# The far tail of the neutral Thomas-Fermi atom

### Problem 1. One equation for every neutral atom

**Lecturer:** Take a point nucleus of charge $Ze$ with $Z$ electrons around it. Treat the electrons as a degenerate gas at zero temperature, with two spin states per orbital, filled locally up to energy zero. The electrostatic potential $\Phi(r)$ vanishes at infinity, and exchange and correlation are left out. Write

$$\Phi(r)=\frac{Ze}{4\pi\varepsilon_0 r}\,\varphi(x),\qquad x=\frac{r}{a},$$

and choose the length $a$ so that neither $Z$ nor any constant of nature is left in the equation for $\varphi$.

**Student:** Why should one length be enough? The density depends on $Z$, and so does the potential.

**Solution.**

**Lecturer:** Count the constants. An electron at the top of the local filling has $p_F^2/2m=e\Phi$, so the density is

$$n=\frac{p_F^3}{3\pi^2\hbar^3}=\frac{(2me\Phi)^{3/2}}{3\pi^2\hbar^3}.$$

Away from the nucleus, Poisson's equation for the charge density $-en$ reads

$$\frac1r\frac{d^2(r\Phi)}{dr^2}=\frac{en}{\varepsilon_0}.$$

**Student:** The left side is $Ze\,\varphi''/(4\pi\varepsilon_0a^2r)$, with primes for derivatives in $x$. On the right I use $e\Phi=Ze^2\varphi/(4\pi\varepsilon_0r)$ and the Bohr radius $a_0=4\pi\varepsilon_0\hbar^2/(me^2)$. That gives

$$\varphi''=\left[\frac{4}{3\pi Z}\left(\frac{2Za}{a_0}\right)^{3/2}\right]\frac{\varphi^{3/2}}{x^{1/2}}.$$

**Lecturer:** All the constants sit in one bracket, so one length can set it to 1:

$$a=\frac12\left(\frac{3\pi}{4}\right)^{2/3}\frac{a_0}{Z^{1/3}},\qquad \varphi''=\frac{\varphi^{3/2}}{x^{1/2}}.$$

Close to the nucleus its bare Coulomb potential must appear, so $\varphi(0)=1$. For the neutral atom $\varphi\to0$ as $x\to\infty$. From here on, $\varphi$ means the continuous, non-negative solution with these two boundary values.

### Problem 2. A power that solves the equation

**Lecturer:** Find every solution of the form $\varphi=Kx^{-p}$ with $K>0$ and $p>0$.

**Student:** Such a function diverges at $x=0$, where we need the value 1. How can it help?

**Solution.**

**Lecturer:** It solves the differential equation and meets the outer condition. Whether the atom's solution approaches it is a separate question, which Problem 4 settles. First find it.

**Student:** Substitution gives

$$p(p+1)K\,x^{-p-2}=K^{3/2}x^{-3p/2-1/2}.$$

The exponents must agree, so $p+2=\tfrac32p+\tfrac12$ and $p=3$. The coefficients then give $12K=K^{3/2}$, so $K=12^2$. I have no freedom left.

**Lecturer:** So the candidate for the tail is

$$\varphi_\infty(x)=\frac{K}{x^3},\qquad K=12^2=144.$$

The amplitude is fixed because the equation is nonlinear. Multiplying $\varphi$ by a constant $c$ multiplies the left side by $c$ and the right side by $c^{3/2}$.

### Problem 3. Small departures from the power

**Lecturer:** Put $\varphi=Kx^{-3}(1+\varepsilon)$ and keep terms of first order in $\varepsilon$. Which powers of $x$ can $\varepsilon$ follow?

**Student:** I would guess $1/x$, as in an ordinary expansion in inverse powers.

**Solution.**

**Lecturer:** Test the guess. Differentiation gives

$$\varphi''=Kx^{-5}\left[12(1+\varepsilon)-6x\varepsilon'+x^2\varepsilon''\right],$$

while the right side of the equation is

$$\frac{\varphi^{3/2}}{x^{1/2}}=12Kx^{-5}\left[1+\tfrac32\varepsilon+O(\varepsilon^2)\right].$$

**Student:** The terms without $\varepsilon$ cancel. The first-order terms leave

$$x^2\varepsilon''-6x\varepsilon'-6\varepsilon=0.$$

With $\varepsilon\propto x^{-s}$ this becomes $s(s+1)+6s-6=0$, or

$$s^2+7s-6=0,\qquad\text{equivalently}\qquad(3+s)(4+s)=18.$$

For $s=1$ the product is 20, so my guess fails.

**Lecturer:** The positive root is

$$\lambda=\frac{\sqrt{73}-7}{2},$$

which is 0.772. The two roots add up to $-7$, so the other one is $s=-(7+\lambda)$. The general first-order departure is therefore

$$\varepsilon=c_1x^{-\lambda}+c_2x^{7+\lambda}.$$

**Student:** The second term grows. You will now say $c_2=0$ because $\varepsilon$ has to be small, but you assumed that it is small in order to get the equation.

**Lecturer:** The objection is sound. The linear equation says how a solution behaves if it approaches $K/x^3$. It does not show that the atom's solution does so, nor that $c_1$ differs from zero. Both need an argument that works with the full equation.

### Problem 4. Trapping the atom's solution

**Lecturer:** Let $b=K^{1/3}$, so that $b^3=K$ and $b^{3/2}=12$. Show that for all $x>0$

$$\left[1+\left(\frac xb\right)^{\lambda}\right]^{-3/\lambda}\le\varphi(x)\le\left(1+\frac xb\right)^{-3},$$

and deduce that $x^3\varphi\to K$.

**Student:** We have no formula for $\varphi$. How can we bound it on both sides?

**Solution.**

**Lecturer:** Use a comparison principle. Suppose that $u$ and $v$ are continuous and non-negative for $x\ge x_1$, where $x_1\ge0$, and that for $x>x_1$ they are twice differentiable with

$$u''\le\frac{u^{3/2}}{x^{1/2}},\qquad v''\ge\frac{v^{3/2}}{x^{1/2}}.$$

Let $v(x_1)\le u(x_1)$, and let both functions vanish at infinity. Then $v\le u$ throughout.

**Student:** What prevents $v$ from rising above $u$ somewhere in the middle?

**Lecturer:** If it did, $v-u$ would have a positive maximum at some interior point, and there $(v-u)''\le0$. But the two inequalities give at that point

$$(v-u)''\ge\frac{v^{3/2}-u^{3/2}}{x^{1/2}}>0,$$

a contradiction. The atom's $\varphi$ satisfies both inequalities with the equality sign, so it can play either part.

**Student:** Then I need trial functions that equal 1 at the origin and fall like $K/x^3$.

**Lecturer:** Take a family with a parameter $\mu>0$:

$$y_\mu=(1+z)^{-3/\mu},\qquad z=\left(\frac xb\right)^\mu,\qquad w=\frac{z}{1+z}.$$

As $x$ runs from zero to infinity, $w$ runs from 0 to 1. Compute both sides of the differential equation in terms of $w$.

**Student:** The logarithmic derivative is $xy_\mu'/y_\mu=-3w$, and $xw'=\mu w(1-w)$. Hence

$$\frac{x^2y_\mu''}{y_\mu}=9w^2+3w-3\mu w(1-w)=w\left[3(1-\mu)+(9+3\mu)w\right].$$

For the other side, $x^{3/2}y_\mu^{1/2}=b^{3/2}w^{3/(2\mu)}=12\,w^{3/(2\mu)}$.

**Lecturer:** Subtract the two:

$$\frac{x^2}{y_\mu}\left(y_\mu''-\frac{y_\mu^{3/2}}{x^{1/2}}\right)=w\,G_\mu(w),$$

$$G_\mu(w)=3(1-\mu)+(9+3\mu)w-12\,w^{3/(2\mu)-1}.$$

The sign of $G_\mu$ decides which part $y_\mu$ may play. Start with $\mu=1$.

**Student:** $G_1=12(w-\sqrt w)$, which is negative for $0<w<1$. So $y_1$ can serve as $u$, and $\varphi\le y_1$. That is the upper bound. What singles out $\mu=\lambda$ for the lower one?

**Lecturer:** The quadratic for $\lambda$, divided by $\lambda$, gives $6/\lambda=7+\lambda$. The exponent in $G_\lambda$ is therefore

$$\frac{3}{2\lambda}-1=\frac{3+\lambda}{4}.$$

The polynomial $s^2+7s-6$ is negative at $s=0$ and positive at $s=1$, so $0<\lambda<1$ and this exponent lies between 0 and 1. The power of $w$ is then strictly concave. It enters with a minus sign, so $G_\lambda$ is strictly convex. Now look at $w=1$.

**Student:** There $G_\lambda(1)=3-3\lambda+9+3\lambda-12=0$. The slope is $9+3\lambda-12(3+\lambda)/4=0$ as well. A strictly convex function that touches zero with zero slope is positive everywhere else. So $y_\lambda$ can serve as $v$, and $y_\lambda\le\varphi$.

**Lecturer:** That completes the bounds. Multiply them by $x^3$:

$$K\left[1+\left(\frac bx\right)^\lambda\right]^{-3/\lambda}\le x^3\varphi\le K\left(1+\frac bx\right)^{-3}.$$

Both outer expressions tend to $K$, so

$$x^3\varphi(x)\to144\qquad(x\to\infty).$$

**Student:** Could an exponential with a very long decay length still describe the far tail?

**Lecturer:** No. For any $k>0$, the product $e^{kx}\varphi$ behaves as $Ke^{kx}/x^3$ and grows without limit. The tail of this model is algebraic.

### Problem 5. The leading correction

**Lecturer:** Define the relative deficit and its scaled form,

$$\delta(x)=1-\frac{x^3\varphi(x)}{K},\qquad A(x)=x^\lambda\delta(x).$$

Show that $A(x)$ tends to a finite positive limit $A_\infty$.

**Student:** The bounds of Problem 4 do not settle this. The upper bound on $\varphi$ gives a deficit of order $1/x$, and $1/x$ falls faster than $x^{-\lambda}$. The coefficient of $x^{-\lambda}$ might still be zero.

**Solution.**

**Lecturer:** The comparison principle can be used again, starting from a point other than the origin. First note that $0<\varphi<K/x^3$ by Problem 4, so $0<\delta<1$. Fix any $x_1>0$, write $\delta_1=\delta(x_1)$, and for $x\ge x_1$ set

$$u(x)=\frac{K}{x^3}\left[1-\delta_1\left(\frac{x_1}{x}\right)^\lambda\right].$$

**Student:** By construction $u(x_1)=\varphi(x_1)$. Because $(3+\lambda)(4+\lambda)=18$,

$$u''=\frac{12K}{x^5}\left[1-\frac32\,\delta_1\left(\frac{x_1}{x}\right)^\lambda\right].$$

But the right side of the equation contains the power $3/2$ of the bracket, so $u$ is not a solution.

**Lecturer:** It need not be one. The function $(1-t)^{3/2}$ is convex for $0\le t\le1$, so it lies on or above its tangent at $t=0$, which is $1-\tfrac32t$. With $t=\delta_1(x_1/x)^\lambda$ this gives

$$\frac{u^{3/2}}{x^{1/2}}=\frac{12K}{x^5}(1-t)^{3/2}\ge u''.$$

**Student:** So $u$ meets the condition for an upper bound, and $\varphi\le u$ for $x\ge x_1$. In terms of the deficit, $\delta(x)\ge\delta_1(x_1/x)^\lambda$, which is

$$A(x)\ge A(x_1)\qquad(x\ge x_1).$$

The scaled deficit never decreases. Could it grow without limit?

**Lecturer:** The lower bound on $\varphi$ prevents that. For $q\ge0$ and $n>0$, convexity gives $(1+q)^{-n}\ge1-nq$. Take $q=(b/x)^\lambda$ and $n=3/\lambda$:

$$\delta(x)\le1-\left[1+\left(\frac bx\right)^\lambda\right]^{-3/\lambda}\le\frac3\lambda\left(\frac bx\right)^\lambda.$$

Hence $A(x)\le(3/\lambda)b^\lambda$. A non-decreasing function that is bounded above has a limit, and this limit is positive because $A(x_1)>0$. Therefore

$$\varphi(x)=\frac{144}{x^3}\left[1-A_\infty x^{-\lambda}+o(x^{-\lambda})\right],\qquad A_\infty>0.$$

**Student:** Can you say how large $A_\infty$ is without solving the equation numerically?

**Lecturer:** We can bracket it. Since $A$ never decreases, $A_\infty\ge A(x_1)$ for every $x_1$, and the upper bound on $\varphi$ gives a floor for $A(x_1)$. The choice $x_1=7b$ yields

$$(7b)^\lambda\left[1-\left(\tfrac78\right)^3\right]\le A_\infty\le\frac3\lambda\,b^\lambda.$$

So $A_\infty$ lies between 5.33 and 14.0.

### Problem 6. A germanium atom at two angstroms

**Lecturer:** Apply the results to an isolated neutral Thomas-Fermi atom with the nuclear charge of germanium, $Z=$ 32, at $r=$ 2 Å from the nucleus. A fixed point charge $+e$ sits there and is taken to leave the electron cloud unchanged. Its potential energy is

$$U(r)=\frac{Ze^2}{4\pi\varepsilon_0r}\,\varphi\!\left(\frac ra\right).$$

Bracket $U$, and decide whether the bare tail $K/x^3$ may be used at this distance.

**Student:** The distance is many screening lengths. Isn't that far enough for the tail?

**Solution.**

**Lecturer:** Work out $x$ first, then compare it with the length that governs the approach to the tail.

**Student:** The screening length is $a=$ 0.148 Å, so $x=$ 13.6. The bounds of Problem 4 contain $x/b$, with $b=$ 5.24. That ratio is $x/b=$ 2.59.

**Lecturer:** So the reduced distance that matters is much smaller than $x$ itself. Insert it in the bounds and multiply by the unscreened energy $Ze^2/(4\pi\varepsilon_0r)$, which is 230 eV:

| Expression | $\varphi$ | $U$ (eV) |
|---|---|---|
| Lower bound $[1+(x/b)^\lambda]^{-3/\lambda}$ | 0.0126 | 2.90 |
| Upper bound $(1+x/b)^{-3}$ | 0.0217 | 5.00 |
| Bare tail $K/x^3$ | 0.0578 | 13.3 |

**Student:** The bare tail lies above the upper bound, so it cannot be the model's value.

**Lecturer:** It is too large by a factor of at least $(1+b/x)^3=$ 2.67. The model's potential energy lies between the first two rows.

**Student:** Then let me repair the tail with its leading correction, $1-A_\infty x^{-\lambda}$.

**Lecturer:** Check the size of that correction. With the bracket for $A_\infty$ from Problem 5, $A_\infty x^{-\lambda}$ lies between 0.712 and 1.87. Even the smaller value takes away more than half of the leading term, and the larger one would make the corrected potential negative. There is also a definite direction to the error. Since $A(x)\le A_\infty$, the one-term correction subtracts at least as much as the true deficit, so

$$\frac{K}{x^3}\left(1-A_\infty x^{-\lambda}\right)\le\varphi(x)\le\frac{K}{x^3}.$$

At this distance the two closed bounds in the table are the safer tool, since both are positive and proven for every $x$.

**Student:** How far out must I go before the bare tail is good to a stated accuracy? Say its relative excess over $\varphi$ may be at most $\eta=$ 0.1.

**Lecturer:** The excess is $K/(x^3\varphi)-1$. The bounds of Problem 4 enclose it:

$$\left(1+\frac bx\right)^3-1\le\frac{K}{x^3\varphi}-1\le\left[1+\left(\frac bx\right)^\lambda\right]^{3/\lambda}-1.$$

If the left side exceeds $\eta$, the tail fails the requirement. If the right side is at most $\eta$, the tail meets it. Solving each for $x$ and multiplying by $a$ gives two radii,

$$r_1=\frac{ab}{(1+\eta)^{1/3}-1},\qquad r_2=\frac{ab}{\left[(1+\eta)^{\lambda/3}-1\right]^{1/\lambda}}.$$

**Student:** For this atom $r_1=$ 24.0 Å and $r_2=$ 92.8 Å. Inside $r_1$ the bare tail misses the requirement, and from $r_2$ outward it meets it. Our point lies well inside $r_1$.

Both bounds on $x^3\varphi/K$ climb slowly toward the bare tail's value of 1, and the upper one reaches the level $1/(1+\eta)$ at $r_1$, the lower one only at $r_2$. They are plotted against the distance $r$ from the nucleus, with $Z=$ 32 and $\eta=$ 0.1 held fixed. At our point, $r=$ 2 Å, both are still far below that level.

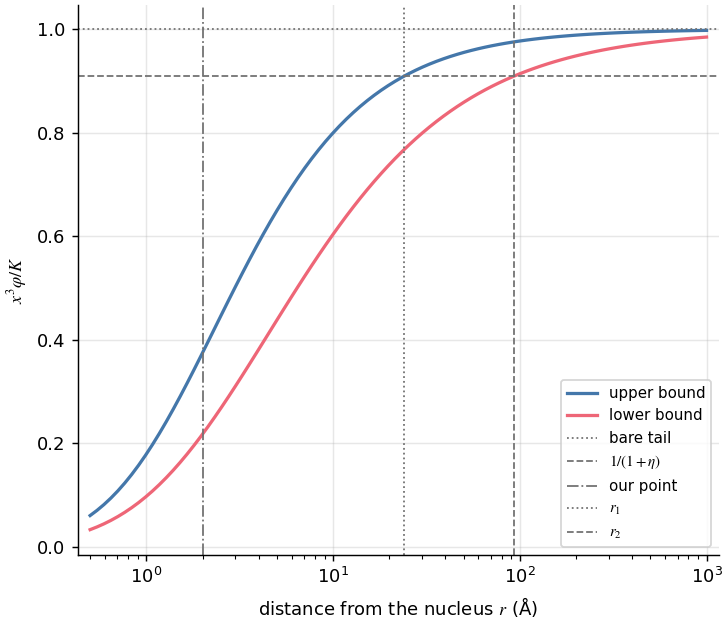

**Lecturer:** Now write the limiting energy in terms of $r$. Since $a^3$ is proportional to $1/Z$, the product $Za^3$ does not depend on $Z$, and

$$U(r)\to\frac{Ze^2}{4\pi\varepsilon_0}\,\frac{Ka^3}{r^4}=2\left(\frac{9\pi}{4}\right)^2\frac{e^2}{4\pi\varepsilon_0}\,\frac{a_0^3}{r^4}\qquad(r\to\infty).$$

**Student:** So the far potential forgets which nucleus is inside?

**Lecturer:** Within this model its leading term does. The correction keeps a memory of the nucleus, because $x^{-\lambda}=(a/r)^\lambda$ is proportional to $Z^{-\lambda/3}$. At a fixed distance in the asymptotic region, a heavier atom therefore has the smaller relative correction. For the germanium charge at 2 Å the result is the bracket

$$\left[1+\left(\frac xb\right)^\lambda\right]^{-3/\lambda}\le\frac{4\pi\varepsilon_0r\,U}{Ze^2}\le\left(1+\frac xb\right)^{-3},$$

which places $U$ between 2.90 eV and 5.00 eV.